Dear colleague,

The conductivity of your zinc chloride bath can be built from three friction coefficients: cation with solvent, anion with solvent, and cation with anion. The problems below derive the relation for any binary electrolyte, then apply it to $\mathrm{ZnCl_2}$ described by its stoichiometric ions, $\mathrm{Zn^{2+}}$ and $2\,\mathrm{Cl^-}$. The last problem shows what that description does when the zinc and chloride travel as complexes.

\textbf{Conventions.} The subscripts $+$, $-$ and $0$ denote cation, anion and solvent. Concentrations $c_i$ are molar amounts per volume, $v_i$ are average velocities along $x$, and $z_-<0$. The total concentration includes the solvent: $c_T=c_0+c_++c_-$. The friction coefficients $K_{ij}=K_{ji}$ define the friction diffusivities $D_{ij}$ through
\begin{equation}
K_{ij}=\frac{RT\,c_ic_j}{c_TD_{ij}} .
\label{defD}
\end{equation}
The conductivity is $\kappa$, and the field is $E=-d\Phi/dx$.

\section*{Problem 1: Force balances seen from the solvent}

An isothermal electrolyte has uniform pressure and composition, is electrically neutral, and obeys the Stefan--Maxwell law
\begin{equation}
c_i\frac{d\mu_i}{dx}=\sum_{j\neq i}K_{ij}(v_j-v_i),
\label{SM}
\end{equation}
where $\mu_i$ is the electrochemical potential. Write the balances for the two ions in terms of velocities relative to the solvent, and find the current density.

\paragraph{Solution.} With uniform temperature, pressure and composition, the electrical part of $\mu_i$ is the part that varies, so $d\mu_i/dx=-z_iFE$. Define $w_\pm=v_\pm-v_0$. Equation~\eqref{SM} becomes
\begin{align}
z_+c_+FE&=K_{0+}w_++K_{+-}(w_+-w_-),\label{cat}\\
z_-c_-FE&=K_{0-}w_-+K_{+-}(w_--w_+).\label{an}
\end{align}
The solvent equation adds nothing new. Its left side is zero because $z_0=0$, and its right side is $K_{0+}w_++K_{0-}w_-$, which also vanishes when \eqref{cat} and \eqref{an} are added with $z_+c_++z_-c_-=0$.

The current density is $i=F(z_+c_+v_++z_-c_-v_-)$. Neutrality lets us subtract any common velocity, so
\begin{equation}
i=F(z_+c_+w_++z_-c_-w_-)=Fz_+c_+(w_+-w_-).
\label{current}
\end{equation}
A uniform flow of the whole solution therefore leaves both the friction forces and the current unchanged.

\section*{Problem 2: The transference number}

Let $t_\pm$ be the fraction of the current carried by each ion relative to the solvent, in uniform composition. Express $t_\pm$ through the friction coefficients and then through the diffusivities. Assume that friction dissipates positive power for every nonzero relative motion.

\paragraph{Solution.} The friction power per volume is
\begin{equation}
\Psi=K_{0+}w_+^2+K_{0-}w_-^2+K_{+-}(w_+-w_-)^2 .
\label{psi}
\end{equation}
For $w_+=w_-=w\neq0$ it equals $(K_{0+}+K_{0-})w^2$. Hence
\begin{equation}
A\equiv K_{0+}+K_{0-}>0 ,
\end{equation}
and we may divide by $A$.

By definition $t_+=Fz_+c_+w_+/i$ and $t_-=Fz_-c_-w_-/i$. Equation~\eqref{current} and neutrality turn these into
\begin{equation}
t_+=\frac{w_+}{w_+-w_-},\qquad t_-=\frac{-w_-}{w_+-w_-}.
\end{equation}
The sum of the balances gave $K_{0+}w_+=-K_{0-}w_-$. Therefore
\begin{equation}
t_+=\frac{K_{0-}}{A},\qquad t_-=\frac{K_{0+}}{A}.
\label{tK}
\end{equation}
The crossing of the subscripts has a direct meaning: the ion with the larger solvent friction coefficient has the smaller velocity relative to the solvent.

Now insert \eqref{defD}. Neutrality gives $c_-/c_+=z_+/|z_-|$, and thus
\begin{equation}
t_-=\frac{|z_-|D_{0-}}{z_+D_{0+}+|z_-|D_{0-}},\qquad t_+=1-t_- .
\label{tD}
\end{equation}
The ion--ion coefficient has dropped out, because the forces that the ions exert on each other cancel in the sum.

\section*{Problem 3: The conductivity}

Find $\kappa=i/E$ in uniform composition.

\paragraph{Solution.} Put $w_+=t_+(w_+-w_-)$ into the cation balance \eqref{cat}:
\begin{equation}
z_+c_+FE=(K_{+-}+K_{0+}t_+)(w_+-w_-).
\end{equation}
By \eqref{current}, $w_+-w_-=i/(Fz_+c_+)$. By \eqref{tK}, $K_{0+}t_+=K_{0-}t_-=K_{0+}K_{0-}/A$. So
\begin{equation}
\frac1\kappa=\frac{K_{+-}+K_{0-}t_-}{(Fz_+c_+)^2}.
\label{kK}
\end{equation}
The two friction coefficients in the numerator are
\begin{equation}
K_{+-}=\frac{RT\,c_+c_-}{c_TD_{+-}},\qquad
K_{0-}=\frac{RT\,c_0c_-}{c_TD_{0-}} .
\end{equation}
Taking out the common factor $RT\,c_+c_-/c_T$ and using $c_-/c_+=z_+/|z_-|$ gives
\begin{equation}
\boxed{\;\frac1\kappa=\frac{RT}{c_Tz_+|z_-|F^2}
\left[\frac1{D_{+-}}+\frac{c_0t_-}{c_+D_{0-}}\right]\;}
\label{main}
\end{equation}
The first term is the resistivity from friction between the ions, and the second is the resistivity from friction with the solvent. Since $K_{0+}t_+=K_{0-}t_-$, the second term in the bracket may also be written $c_0t_+/(c_-D_{0+})$.

\section*{Problem 4: Which signs are allowed?}

Show that the assumption of Problem 2 makes $\kappa$ positive. Must all three friction coefficients be positive?

\paragraph{Solution.} Let $s=w_+-w_-$, which is fixed by the current, and substitute $w_-=w_+-s$ in \eqref{psi}. Completing the square gives
\begin{equation}
\Psi=A\left(w_+-\frac{K_{0-}}{A}s\right)^2+Bs^2,\qquad
B=K_{+-}+\frac{K_{0+}K_{0-}}{A}.
\label{square}
\end{equation}
The variables $w_+$ and $s$ are independent, so $\Psi$ is positive for every nonzero motion exactly when $A>0$ and $B>0$. Equation~\eqref{kK} reads $1/\kappa=B/(Fz_+c_+)^2$, and $\kappa>0$ follows.

The square vanishes at $w_+=t_+s$, which is the motion found in Problem 2. At a given current the ions thus drift relative to the solvent in the way that dissipates the least power, and that power is $Bs^2=i^2/\kappa$.

The conditions $A>0$ and $B>0$ do not require three positive coefficients. Suppose $K_{0-}<0$. Then $A>0$ demands $K_{0+}>0$, and $B>0$ demands
\begin{equation}
K_{+-}>\frac{K_{0+}|K_{0-}|}{A}>0 .
\end{equation}
The same argument holds with the ions exchanged. If instead $K_{+-}<0$, then $B>0$ requires $K_{0+}K_{0-}>0$, and with $A>0$ both solvent coefficients are positive. At most one of the three coefficients can be negative. By \eqref{tK}, a negative $K_{0-}$ comes with $t_+<0$ and $t_->1$.

\section*{Problem 5: The dilute limit}

Let $c_+\to0$ at fixed $c_0$. Assume that $D_{0+}$ and $D_{0-}$ tend to positive limits and that $c_+/D_{+-}\to0$. Find the limiting conductivity.

\paragraph{Solution.} From \eqref{tD}, $t_-/D_{0-}=|z_-|/(z_+D_{0+}+|z_-|D_{0-})$. The solvent part of \eqref{main} then becomes
\begin{equation}
\frac1{\kappa_s}=\frac{c_0}{c_T}\,
\frac{RT}{F^2\left(z_+^2c_+D_{0+}+z_-^2c_-D_{0-}\right)} ,
\label{solventpart}
\end{equation}
where $c_+z_+=c_-|z_-|$ was used. The ratio of the ion--ion term to the solvent term in the bracket of \eqref{main} is
\begin{equation}
\frac{c_+}{D_{+-}}\,\frac{D_{0-}}{c_0t_-}\to0 .
\end{equation}
Also $c_0/c_T\to1$, so the leading behaviour is
\begin{equation}
\kappa\simeq\frac{F^2}{RT}\left(z_+^2c_+D_{0+}+z_-^2c_-D_{0-}\right).
\end{equation}
This is the Nernst--Einstein relation. At finite concentration, \eqref{main} changes it in two ways: the factor $c_0/c_T$ in \eqref{solventpart}, and the added ion--ion resistivity.

\section*{Problem 6: Zinc chloride as stoichiometric ions}

A model bath contains $c=2000\ \mathrm{mol/m^3}$ of $\mathrm{ZnCl_2}$ at $298.15$ K. Its assumed solvent concentration is $c_0=52000\ \mathrm{mol/m^3}$. The assumed friction diffusivities are $D_{0+}=700$, $D_{0-}=1500$ and $D_{+-}=50\ \mu\mathrm{m^2/s}$. Find $t_-$, $\kappa$ and the ohmic voltage across a planar gap of $20$ mm at $500\ \mathrm{A/m^2}$, with the composition kept uniform.

\paragraph{Solution.} All zinc is counted as $\mathrm{Zn^{2+}}$ and all chloride as $\mathrm{Cl^-}$. Hence $c_+=c$, $c_-=2c$, $z_+=2$, $|z_-|=1$ and $c_T=c_0+3c$. Equations \eqref{tD} and \eqref{main} become
\begin{equation}
t_-=\frac{D_{0-}}{2D_{0+}+D_{0-}},\qquad
\frac1\kappa=\frac{RT}{2(c_0+3c)F^2}
\left[\frac1{D_{+-}}+\frac{c_0t_-}{c\,D_{0-}}\right].
\label{zn}
\end{equation}
The model values give $t_-=0.517$. The resistivities are:

\begin{center}
\begin{tabular}{ll}
ion--ion friction & $45.9\ \Omega\,\mathrm{mm}$\\
friction with solvent & $20.6\ \Omega\,\mathrm{mm}$\\
sum & $66.5\ \Omega\,\mathrm{mm}$
\end{tabular}
\end{center}

The conductivity of the model bath is $\kappa=15.0$ S/m. In the planar gap $i$ is uniform, so the ohmic voltage is $iL/\kappa=0.665$ V, where $L$ is the gap width. In this model the ion--ion term is the larger of the two, so a calculation from solvent friction alone would give too small a voltage.

\section*{Problem 7: The same bath when the carriers are complexes}

Now suppose that the model bath contains all its zinc and chloride as equal amounts of $\mathrm{Zn^{2+}}$ (carrier 1) and $\mathrm{ZnCl_4^{2-}}$ (carrier 2). Each zinc or chloride moves with its carrier. The carriers obey the Stefan--Maxwell law with friction coefficients $\zeta_1$ and $\zeta_2$ against the solvent and $\zeta_{12}$ against each other. Which coefficients must the stoichiometric description use, and does \eqref{main} still give the right conductivity?

\paragraph{Solution.} Two formula units $\mathrm{ZnCl_2}$ make one of each carrier, so each carrier has concentration $c/2$. Let $u_1$ and $u_2$ be the carrier velocities relative to the solvent. The charge density of carrier 1 is $2F(c/2)=Fc$, and that of carrier 2 is its negative:
\begin{align}
FcE&=\zeta_1u_1+\zeta_{12}(u_1-u_2),\label{s1}\\
-FcE&=\zeta_2u_2+\zeta_{12}(u_2-u_1).\label{s2}
\end{align}
Stoichiometric velocities are fluxes divided by total zinc or chloride concentration. Half of the zinc sits in each carrier and all chloride sits in carrier 2, so
\begin{equation}
w_+=\tfrac12(u_1+u_2),\quad w_-=u_2,\qquad\text{or}\qquad
u_1=2w_+-w_-,\quad u_2=w_- .
\end{equation}
Twice \eqref{s1} is
\begin{equation}
2FcE=2\zeta_1w_++(2\zeta_1+4\zeta_{12})(w_+-w_-),
\end{equation}
and \eqref{s2} minus \eqref{s1} is
\begin{equation}
-2FcE=(\zeta_2-\zeta_1)w_-+(2\zeta_1+4\zeta_{12})(w_--w_+).
\end{equation}
These have the form of \eqref{cat} and \eqref{an} for $\mathrm{Zn^{2+}}$ and $2\,\mathrm{Cl^-}$, with
\begin{equation}
K_{0+}=2\zeta_1,\qquad K_{0-}=\zeta_2-\zeta_1,\qquad
K_{+-}=2\zeta_1+4\zeta_{12}.
\label{map}
\end{equation}
The derivation of \eqref{main} used nothing beyond those balances, neutrality and the definition \eqref{defD}. It therefore holds unchanged. Inserting \eqref{map} in \eqref{kK} gives
\begin{equation}
\frac1\kappa=\frac1{F^2c^2}\left[\zeta_{12}+\frac{\zeta_1\zeta_2}{\zeta_1+\zeta_2}\right],
\label{direct}
\end{equation}
which is also what \eqref{s1} and \eqref{s2} give directly for the carriers.

The signs can differ from those of Problem 6. Equation~\eqref{tK} yields
\begin{equation}
t_+=\frac{\zeta_2-\zeta_1}{\zeta_1+\zeta_2},
\end{equation}
which is negative when the complex has less solvent friction than $\mathrm{Zn^{2+}}$. More zinc then travels toward the anode inside the complex than travels toward the cathode as $\mathrm{Zn^{2+}}$.

For numbers, keep $c$, $c_0$ and $T$ of Problem 6. Give the carriers assumed friction diffusivities $D_1=600$ and $D_2=1000\ \mu\mathrm{m^2/s}$ against the solvent and $D_{12}=200\ \mu\mathrm{m^2/s}$ against each other. These are defined with the carrier count $c_T'=c_0+c$:
\begin{equation}
\zeta_k=\frac{RT\,c_0(c/2)}{c_T'D_k},\qquad
\zeta_{12}=\frac{RT\,(c/2)^2}{c_T'D_{12}} .
\end{equation}
The stoichiometric count remains $c_T=c_0+3c$. Solving \eqref{defD} for the diffusivities with \eqref{map} gives
\begin{equation}
D_{0+}=\frac{c_T'}{c_T}D_1,\quad
D_{0-}=\frac{4c_T'/c_T}{1/D_2-1/D_1},\quad
D_{+-}=\frac{2c\,c_T'/c_T}{c_0/D_1+c/D_{12}} .
\end{equation}
The values are $D_{0+}=559$, $D_{0-}=-5590$ and $D_{+-}=38.5\ \mu\mathrm{m^2/s}$. With them \eqref{zn} gives $t_-=1.25$, an ion--ion resistivity of $59.6\ \Omega\,\mathrm{mm}$ and a solvent term of $-13.4\ \Omega\,\mathrm{mm}$. Their sum is positive, and $\kappa=21.6$ S/m. The carrier formula \eqref{direct} gives $21.6$ S/m.

So when you fit stoichiometric coefficients to your bath, do not force $D_{0-}$ to be positive or $t_-$ to stay below one. The conditions to impose are $A>0$ and $B>0$ from Problem 4. A negative solvent term is then part of the bookkeeping for zinc carried in the complex, while the total resistivity remains positive.

The plot below shows the two stoichiometric resistivity terms and their sum as the complex's diffusivity $D_2$ varies, with $D_1=600$ and $D_{12}=200\ \mu\mathrm{m^2/s}$ and with $c$, $c_0$ and $T$ as in Problem 6. The solvent term changes sign at $D_2=D_1$, where the complex and $\mathrm{Zn^{2+}}$ have equal solvent friction. The ion–ion term stays constant, and the total remains positive throughout the plotted range.

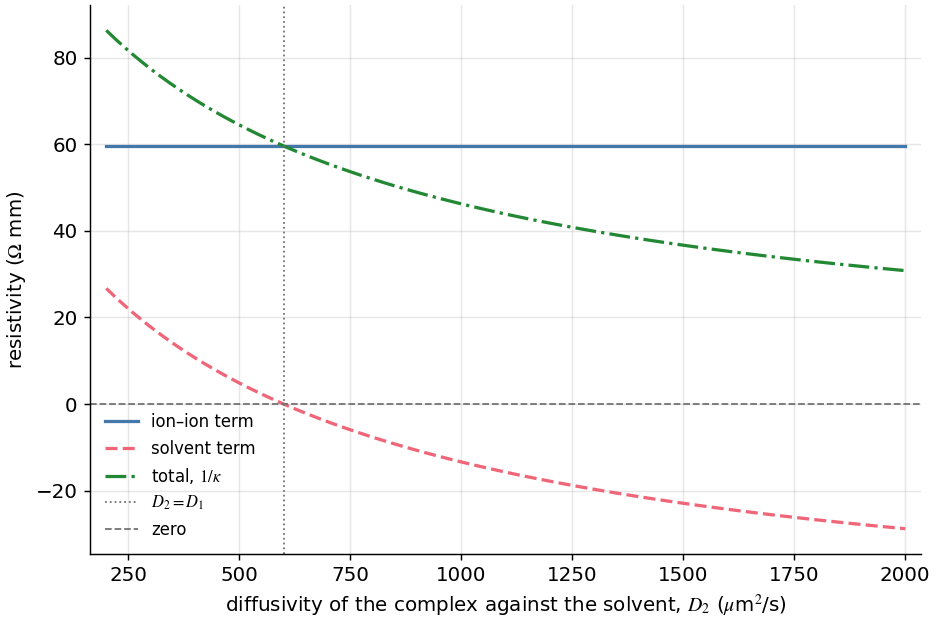

